Star expansion of a periodic integrand and the special-point condition

Premises and conventions

Let R run over a three-dimensional Bravais lattice and G over its reciprocal lattice, so that exp(iG·R) = 1. Angle brackets ⟨…⟩ denote the average over the Brillouin zone. For a function with the periods G it equals the average over any primitive reciprocal cell. Let P be a group of orthogonal transformations g that map the lattice onto itself, and let P contain the inversion.

A star is the set of distinct vectors gR generated from one R ≠ 0. The stars are numbered m = 1, 2, … in order of non-decreasing length. Star m has N_m members, and its star function is

A_m(k) = Σ_(R in star m) exp(ik·R).

A function f is symmetric and periodic if f(gk) = f(k) and f(k + G) = f(k). It is taken to equal its Fourier series, f(k) = Σ_R c_R exp(ik·R), with Σ_R |c_R| finite.

A weighted set consists of finitely many real points k_j with real weights w_j that sum to 1. It estimates ⟨f⟩ by Q[f] = Σ_j w_j f(k_j).

Result

The star functions are real, symmetric and periodic, and

⟨A_m⟩ = 0,  ⟨A_m A_m′⟩ = N_m δ_mm′.  (1)

Every symmetric periodic f has the expansion

f(k) = f₀ + Σ_m f_m A_m(k),  f₀ = ⟨f⟩,  f_m = ⟨f A_m⟩/N_m.  (2)

The error of a weighted set is

E[f] = Q[f] − ⟨f⟩ = Σ_m f_m S_m,  S_m = Σ_j w_j A_m(k_j).  (3)

The set is called special through star M if it meets the special-point condition

S₁ = S₂ = … = S_M = 0.  (4)

The first M stars then contribute nothing to the error, whatever their coefficients.

Problem 1. Properties of the star functions

Show that A_m is real, symmetric and periodic, and prove (1).

Solution. Because P contains the inversion, a star contains −R together with R. The sines cancel in pairs and leave the real sum A_m = Σ cos(k·R). Periodicity follows from exp(iG·R) = 1. Symmetry follows from (gk)·R = k·(g⁻¹R), since g⁻¹ permutes the members of the star.

Choose primitive vectors a_α and reciprocal vectors b_α with a_α·b_β = 2πδ_αβ. Write R = Σ r_α a_α with integers r_α, and k = Σ κ_α b_α with 0 ≤ κ_α < 1. The zone average of a plane wave factorises:

⟨exp(ik·R)⟩ = Π_α ∫₀¹ exp(2πi r_α κ_α) dκ_α = δ_R,0.  (5)

No star contains R = 0, so ⟨A_m⟩ = 0.

Since A_m′ equals its complex conjugate, ⟨A_m A_m′⟩ is the sum of ⟨exp(ik·(R − R′))⟩ over R in star m and R′ in star m′. By (5) this counts the vectors common to the two stars. Stars are orbits of a group, so they are either disjoint or identical. The count is 0 for m ≠ m′ and N_m for m = m′. Thus N_m is the squared norm of A_m.

Problem 2. The star expansion

Prove (2), and show that two symmetric periodic functions f and h obey

⟨f h⟩ = f₀h₀ + Σ_m N_m f_m h_m.  (6)

Solution. The Fourier series converges absolutely and uniformly, so it may be rearranged and averaged term by term. Equation (5) gives c_R = ⟨f(k) exp(−ik·R)⟩.

In the average for c_gR substitute k = gk′. The substitution preserves volume and maps a primitive cell onto a primitive cell. With f(gk′) = f(k′) and (gk′)·(gR) = k′·R it yields

c_gR = ⟨f(k′) exp(−ik′·R)⟩ = c_R.

All members of star m therefore share one coefficient f_m. Collecting the series star by star, with f₀ for the term R = 0, gives the expansion in (2). Averaging it, first alone and then multiplied by A_m, gives the two coefficient formulas by (1). Multiplying the expansions of f and h and averaging with (1) gives (6).

Problem 3. The error of a weighted set

Prove (3). Show that (4) is necessary and sufficient for E[f] = 0 for all f with f_m = 0 beyond star M. Show that a set with non-negative weights that meets (4) has, for a general f,

|E[f]| ≤ Σ_(m>M) N_m |f_m|.  (7)

Solution. Insert (2) into Q[f] and exchange the finite sum over j with the sum over m:

Q[f] = f₀ Σ_j w_j + Σ_m f_m Σ_j w_j A_m(k_j).

The weights sum to 1 and f₀ = ⟨f⟩, which proves (3). Each term of the error is the product of f_m, a property of the integrand, and S_m, a property of the set.

If (4) holds and f_m = 0 for m > M, every term of (3) vanishes. Conversely, the choice f = A_m has the error S_m, so a zero error for all such f requires (4).

A sum of N_m phase factors obeys |A_m| ≤ N_m. Non-negative weights then give |S_m| ≤ N_m, and the triangle inequality applied to the remaining terms of (3) gives (7).

By Problem 1, replacing k_j by gk_j + G leaves every S_m unchanged. Points related in this way may therefore be merged into one point that carries the sum of their weights.

Problem 4. The stars of the fcc lattice

Take the face-centred cubic lattice with cube edge a. Its vectors are R = (a/2)(n₁, n₂, n₃), with integers of even sum. Let P consist of the 48 combinations of permutations and sign changes of the components, and put (x, y, z) = (a/2)k. Find the first eight stars and their functions, and show that no single point is special through star 3.

Solution. The sum n₁ + n₂ + n₃ is even precisely when n² = n₁² + n₂² + n₃² is even. Listing the triples with even n² and counting their distinct images gives:

m | representative | n² | N_m
1 | (1, 1, 0) | 2 | 12
2 | (2, 0, 0) | 4 | 6
3 | (2, 1, 1) | 6 | 24
4 | (2, 2, 0) | 8 | 12
5 | (3, 1, 0) | 10 | 24
6 | (2, 2, 2) | 12 | 8
7 | (3, 2, 1) | 14 | 48
8 | (4, 0, 0) | 16 | 6

The phase is k·R = n₁x + n₂y + n₃z. A sum over all 48 operations meets each member of the star 48/N_m times, and the eight sign changes turn a phase factor into eight times a product of cosines. Hence

A_m = (N_m/6) Σ cos(n₁x) cos(n₂y) cos(n₃z),

summed over all six permutations of the representative, with repetitions kept. In particular,

A₁ = 4(cos x cos y + cos y cos z + cos z cos x),
A₂ = 2(cos 2x + cos 2y + cos 2z),
A₃ = 8(cos 2x cos y cos z + cos x cos 2y cos z + cos x cos y cos 2z).

Let e₁ be the sum of cos x, cos y and cos z, e₂ the sum of their products in pairs, and e₃ the product of all three. With cos 2x = 2cos²x − 1,

A₁ = 4e₂,  A₂ = 4e₁² − 8e₂ − 6,  A₃ = 16e₁e₃ − 8e₂.

The conditions A₁ = A₂ = 0 require e₂ = 0 and e₁² = 3/2. Then A₃ = 0 requires e₃ = 0, so one cosine vanishes, and e₂ = 0 makes a second one vanish. The square of the third would be 3/2, which no real k allows.

Problem 5. A family of special sets

For a positive integer q, let x, y and z each take the 2q values (2s + 1)π/(2q), s = 0, …, 2q − 1, and give all points equal weight. Show that

S_m = (−1)^(l₁+l₂+l₃) N_m  (8)

if star m contains a triple 2q(l₁, l₂, l₃) with integer l₁, l₂, l₃, and that S_m = 0 otherwise. Show that for even q the grid reduces to q(q + 1)(q + 2)/12 points, and find the sets for q = 1 and q = 2.

Solution. The grid average of exp(ik·R) is a product of three factors of the form

(1/2q) Σ_s exp[in(2s + 1)π/(2q)] = exp[inπ/(2q)] · (1/2q) Σ_s [exp(inπ/q)]^s,

where 1/2q means 1/(2q). The geometric sum vanishes unless n = 2ql with an integer l, and in that case the factor equals exp(iπl) = (−1)^l. Permutations and sign changes preserve both the divisibility by 2q and the parity of l₁ + l₂ + l₃. All members of a star thus contribute equally, which proves (8).

The shortest surviving star is (2q, 0, 0), of length qa, and it has S_m = −6. The grid is special through all shorter stars.

A shift of one coordinate by 2π is a reciprocal lattice vector. So is the shift by (π, π, π), because n₁ + n₂ + n₃ is even. The map x → 2π − x and its counterparts for y and z fold the grid onto q³ points with coordinates between 0 and π. Permutations reduce these to q(q + 1)(q + 2)/6 ordered triples x ≤ y ≤ z.

The map (x, y, z) → (π − z, π − y, π − x) joins the ordered triples in pairs. A triple paired with itself would have y = π/2, which is no grid value for even q. The number is therefore halved, giving 2, 10 and 28 points for q = 2, 4 and 6.

For q = 1 the folded grid is the single point (π/2, π/2, π/2), which is special through star 1. For q = 2 the eight folded points have coordinates π/4 or 3π/4. The two with equal coordinates merge, and so do the other six:

(x, y, z) = (π/4, π/4, π/4) with weight 1/4,
(x, y, z) = (3π/4, π/4, π/4) with weight 3/4.

By (8) this two-point set is special through star 7, and S₈ = −6.

Problem 6. An s-band model of fcc copper

Model the s band of copper by one orthonormal orbital on each fcc site, with the on-site energy as the zero of energy. The Hamiltonian has the matrix element −t₁ between first neighbours, −t₂ between second neighbours, and none between more distant sites. The values t₁ = 0.8 eV and t₂ = 0.2 eV are assumed, so the numbers below belong to the model and not to the metal.

Define the band moments μ_p = ⟨ε^p⟩, where ε(k) is the band energy. Show that μ₁ = 0 and

μ₂ = 12t₁² + 6t₂²,
μ₃ = −48t₁³ − 72t₁²t₂,
μ₄ = 540t₁⁴ + 576t₁³t₂ + 576t₁²t₂² + 90t₂⁴.  (9)

Solution. A Bloch state has the amplitude exp(ik·R) on site R. The first and second neighbours form stars 1 and 2, so its energy is

ε(k) = −t₁A₁(k) − t₂A₂(k).  (10)

This is already a star expansion, and (1) gives μ₁ = 0.

In a product of two star functions, the coefficient of A_m is the number of ways of writing one fixed member of star m as a sum of one vector from each factor. For example, (1, 1, 0) is the sum of (1, 0, ±1) and (0, 1, ∓1) in either order, which makes four ways in A₁². Counting in this manner gives

A₁² = 12 + 4A₁ + 4A₂ + 2A₃ + A₄,
A₁A₂ = 2A₁ + A₃ + A₅,
A₂² = 6 + 2A₄ + A₈.

At k = 0, where A_m = N_m, the right sides equal 12·12, 12·6 and 6·6, so every pair of vectors is counted. Squaring (10) now gives

ε² = 12t₁² + 6t₂² + 4t₁(t₁ + t₂)A₁ + 4t₁²A₂ + 2t₁(t₁ + t₂)A₃ + (t₁² + 2t₂²)A₄ + 2t₁t₂A₅ + t₂²A₈.  (11)

The constant term is μ₂. Equation (6) with f = ε and h = ε² gives

μ₃ = −12t₁·4t₁(t₁ + t₂) − 6t₂·4t₁².

With f = h = ε² it gives

μ₄ = (12t₁² + 6t₂²)² + (192 + 96)t₁²(t₁ + t₂)² + 96t₁⁴ + 12(t₁² + 2t₂²)² + 96t₁²t₂² + 6t₂⁴.

Multiplying out yields (9).

Problem 7. Sampling the band

Write Q_q and E_q for the estimate and the error on the grid of Problem 5. Show that

E_q[ε^p] = 0 for p < q,  E_q[ε^q] = −6(−t₂)^q,  (12)

and evaluate the moments of the model with one, two and ten points.

Solution. By (10), each plane wave in ε^p belongs to a sum of p vectors from stars 1 and 2. Each vector changes a component n₁, n₂ or n₃ by at most 2. By (8), a star contributes to the error only if it has a component of magnitude at least 2q. No such star occurs for p < q.

For p = q, that magnitude is reached only when all q vectors are the same second-neighbour vector. The star (2q, 0, 0) then has the coefficient (−t₂)^q and S_m = −6, and (3) gives (12).

The single point of q = 1 has A₁ = 0 and A₂ = −6. The two points of q = 2 have A₁ = 6 and A₁ = −2, and both have A₂ = 0. Therefore

Q₁[ε^p] = (6t₂)^p,
Q₂[ε^p] = (1/4)(−6t₁)^p + (3/4)(2t₁)^p.

In particular Q₂[ε²] = 12t₁², which differs from μ₂ by −6t₂². This is the term f₈S₈ of (3), with f₈ = t₂² read from (11).

These formulas, the direct sum over the grid q = 4 and the averages (9) give:

set | points | ε² (eV²) | ε³ (eV³) | ε⁴ (eV⁴)
q = 1 | 1 | 1.440 | 1.728 | 2.074
q = 2 | 2 | 7.680 | -24.576 | 137.626
q = 4 | 10 | 7.920 | -33.792 | 295.046
zone average | – | 7.920 | -33.792 | 295.056

The two-point set gives the band centre μ₁ without error and falls short of μ₂ by 3.03 %. The ten-point set gives μ₁, μ₂ and μ₃ without error, and with them the root-mean-square band width √μ₂ = 2.81 eV. It falls short of μ₄ by 6t₂⁴ = 0.0096 eV⁴, all of which comes from the star (8, 0, 0). By (12), the 28-point set q = 6 gives every moment through μ₅ without error.

How much does the accuracy of these sets depend on the assumed second-neighbour hopping? The plot shows the relative errors |E_q[ε^p]/μ_p| of the two-point and ten-point sets against t₂, with t₁ = 0.8 eV held fixed. As t₂ decreases, the two-point errors of μ₂ and μ₃ vanish as t₂² and t₂ while that of μ₄ levels off near 38 %, whereas the ten-point error of μ₄ vanishes as t₂⁴ and is only 0.0033 % at the assumed value.

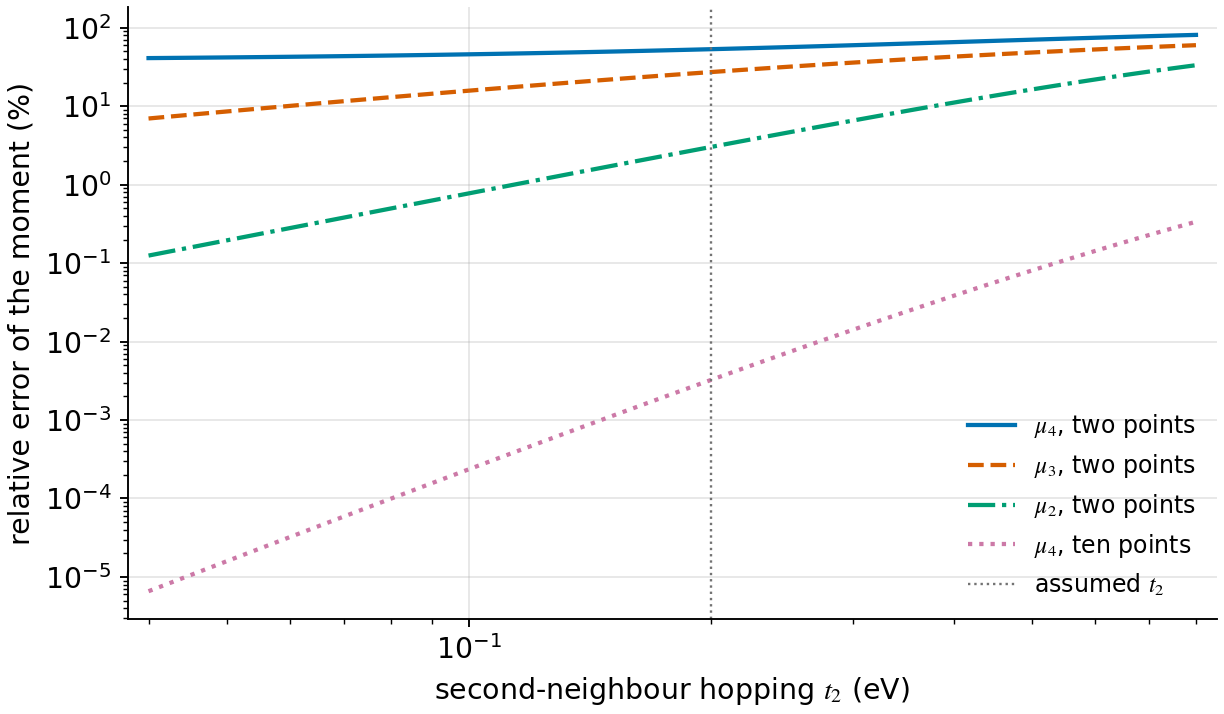

